# Solution key: the depth-averaging assumption in a dislocation's recombination shadow

**Problem.** An n-type GaN layer of thickness $d$ is etched photoelectrochemically at one face. Holes are generated uniformly at rate $G$, diffuse with constant $D$, recombine with lifetime $\tau$ and are consumed at the etching face with velocity $s$. An isolated threading dislocation is a fully recombining cylinder of radius $a$. The textbook result for the fractional loss of initial etch rate at distance $r\ge a$ is

$$f_0(r)=\frac{K_0(r/\lambda)}{K_0(a/\lambda)},\qquad \frac1{\lambda^2}=\frac1{D\tau}+\frac{s}{Dd}.$$

Locate the assumption $\varepsilon=sd/D\ll1$, derive the first correction and evaluate it.

**Premises.** The state is steady, the faces are flat, drift is absent, and the layer is laterally infinite. The face $z=0$ is inert. The local etch rate is proportional to the hole flux $s\,p(r,d)$.

## (a) Where the assumption enters

The hole density obeys

$$D\nabla^2p-\frac p\tau+G=0,$$

with $\partial_zp=0$ at $z=0$, $-D\,\partial_zp=sp$ at $z=d$, and $p=0$ at $r=a$. Averaging over depth, with $P(r)=\frac1d\int_0^d p\,dz$, gives

$$\frac Dr\frac{d}{dr}\!\left(r\frac{dP}{dr}\right)-\frac{s}{d}\,p(r,d)-\frac P\tau+G=0 .$$

This equation contains two unknowns, $P$ and $p(r,d)$. The assumption closes it by setting $p(r,d)=P(r)$. The bounded solution with $P(a)=0$ is then $P=P_\infty[1-f_0(r)]$.

## (b) Dropping the assumption

Expand $p$ in the depth modes $\cos(x_nz/d)$. The boundary condition at the etching face requires

$$x_n\tan x_n=\varepsilon,\qquad n\pi<x_n<n\pi+\tfrac{\pi}{2},\quad n=0,1,2,\dots$$

These modes are orthogonal and complete by the Sturm–Liouville theorem. The uniform source has the coefficients

$$c_n=\frac{\int_0^d\cos(x_nz/d)\,dz}{\int_0^d\cos^2(x_nz/d)\,dz}=\frac{4\sin x_n}{2x_n+\sin2x_n}.$$

Each mode obeys a radial equation with its own decay length. With $\beta=d^2/(D\tau)$,

$$\frac1{\lambda_n^2}=\frac{\beta+x_n^2}{d^2}.$$

Use of the root condition gives $c_n\cos x_n=2\varepsilon/(x_n^2+\varepsilon^2+\varepsilon)$. The fractional loss at the etching face is therefore

$$f(r)=\frac{\sum_nW_n\,K_0(r/\lambda_n)/K_0(a/\lambda_n)}{\sum_nW_n},\qquad W_n=\frac{2\varepsilon}{(x_n^2+\varepsilon^2+\varepsilon)(\beta+x_n^2)} .$$

## (c) The first correction

Let $\varepsilon$ and $\beta$ be small, with $\beta/\varepsilon$, $r/\lambda$ and $a/\lambda$ fixed.

**Higher modes.** For $n\ge1$, $x_n>n\pi$ gives $W_n<2\varepsilon/(n\pi)^4$. Since $\sum_{n\ge1}(n\pi)^{-4}=1/90$, these weights sum to less than $\varepsilon/45$, while $W_0\to1/(\beta+\varepsilon)$. Their share is thus of order $\varepsilon(\beta+\varepsilon)$, which is second order. Each Bessel ratio lies between 0 and 1, so their effect on $f$ is second order too.

**Lowest mode.** From $x\tan x=x^2+x^4/3+\dots$,

$$x_0^2=\varepsilon-\frac{\varepsilon^2}{3}+O(\varepsilon^3).$$

The surface-to-mean density ratio of this mode is $x_0\cot x_0=x_0^2/\varepsilon=1-\varepsilon/3+\dots$. The surface sink is weaker than assumed, and the decay length grows:

$$\lambda_0=\lambda(1+\delta),\qquad \delta=\frac{\varepsilon^2}{6(\beta+\varepsilon)} .$$

Differentiating $\ln f_0$ with respect to $\ln\lambda$, using $K_0'=-K_1$, yields

$$\boxed{\,f\simeq f_0\left\{1+\delta\left[h\!\left(\frac r\lambda\right)-h\!\left(\frac a\lambda\right)\right]\right\},\qquad h(u)=\frac{uK_1(u)}{K_0(u)}\,}$$

Because $h'(u)=u(K_1^2/K_0^2-1)>0$, the correction vanishes at $r=a$ and is positive outside. It widens the shadow.

## (d) Size in the layer

The thickness is 200 nm. The model assumes $s=$ 100 m/s, $D=$ 1 cm²/s, $\tau=$ 5 ns and $a=$ 1 nm. Then:

- $\varepsilon=$ 0.200 and $\beta=$ 0.0800;
- $\lambda=$ 378 nm;
- $\delta=$ 2.38 %, so the decay length grows by 9.00 nm.

| $r$ (nm) | $f_0$ (%) | first relative correction (%) | relative change from mode sum (%) |
|---|---|---|---|
| 100 | 24.6 | 1.10 | 0.966 |
| 400 | 6.41 | 3.16 | 2.96 |

The last column uses the four lowest modes. The changes are relative to $f_0$, not percentage points of the etch rate.

Both curves rise with distance from the dislocation, and the mode sum stays slightly below the first correction. They show the change of the loss relative to $f_0$ against $r$, with $d=$ 200 nm, $s=$ 100 m/s, $D=$ 1 cm²/s, $\tau=$ 5 ns and $a=$ 1 nm held fixed.

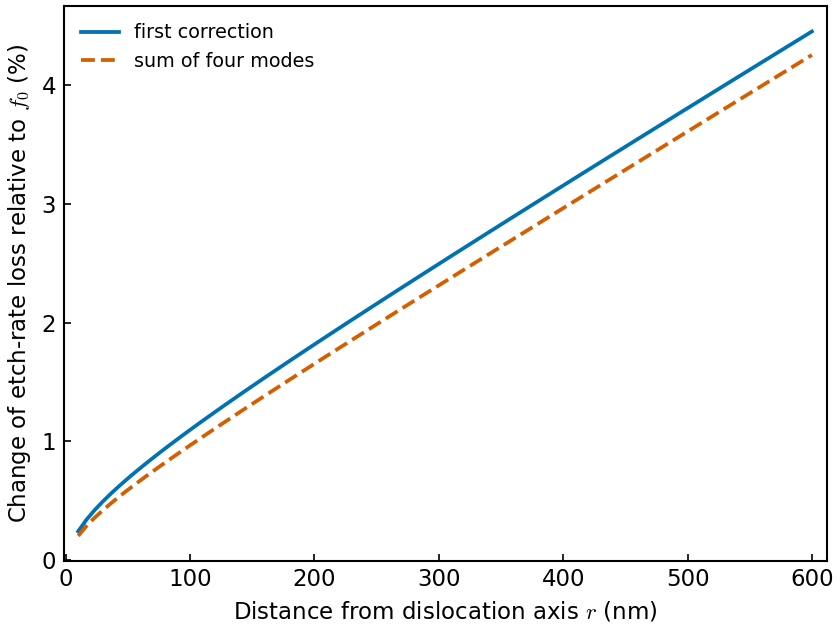

**Conclusion.** For these assumed parameters, depth averaging underestimates the etch-rate loss at both distances. The initial height difference that starts a whisker is proportional to this loss, so it extends slightly farther from the core than $f_0$ predicts.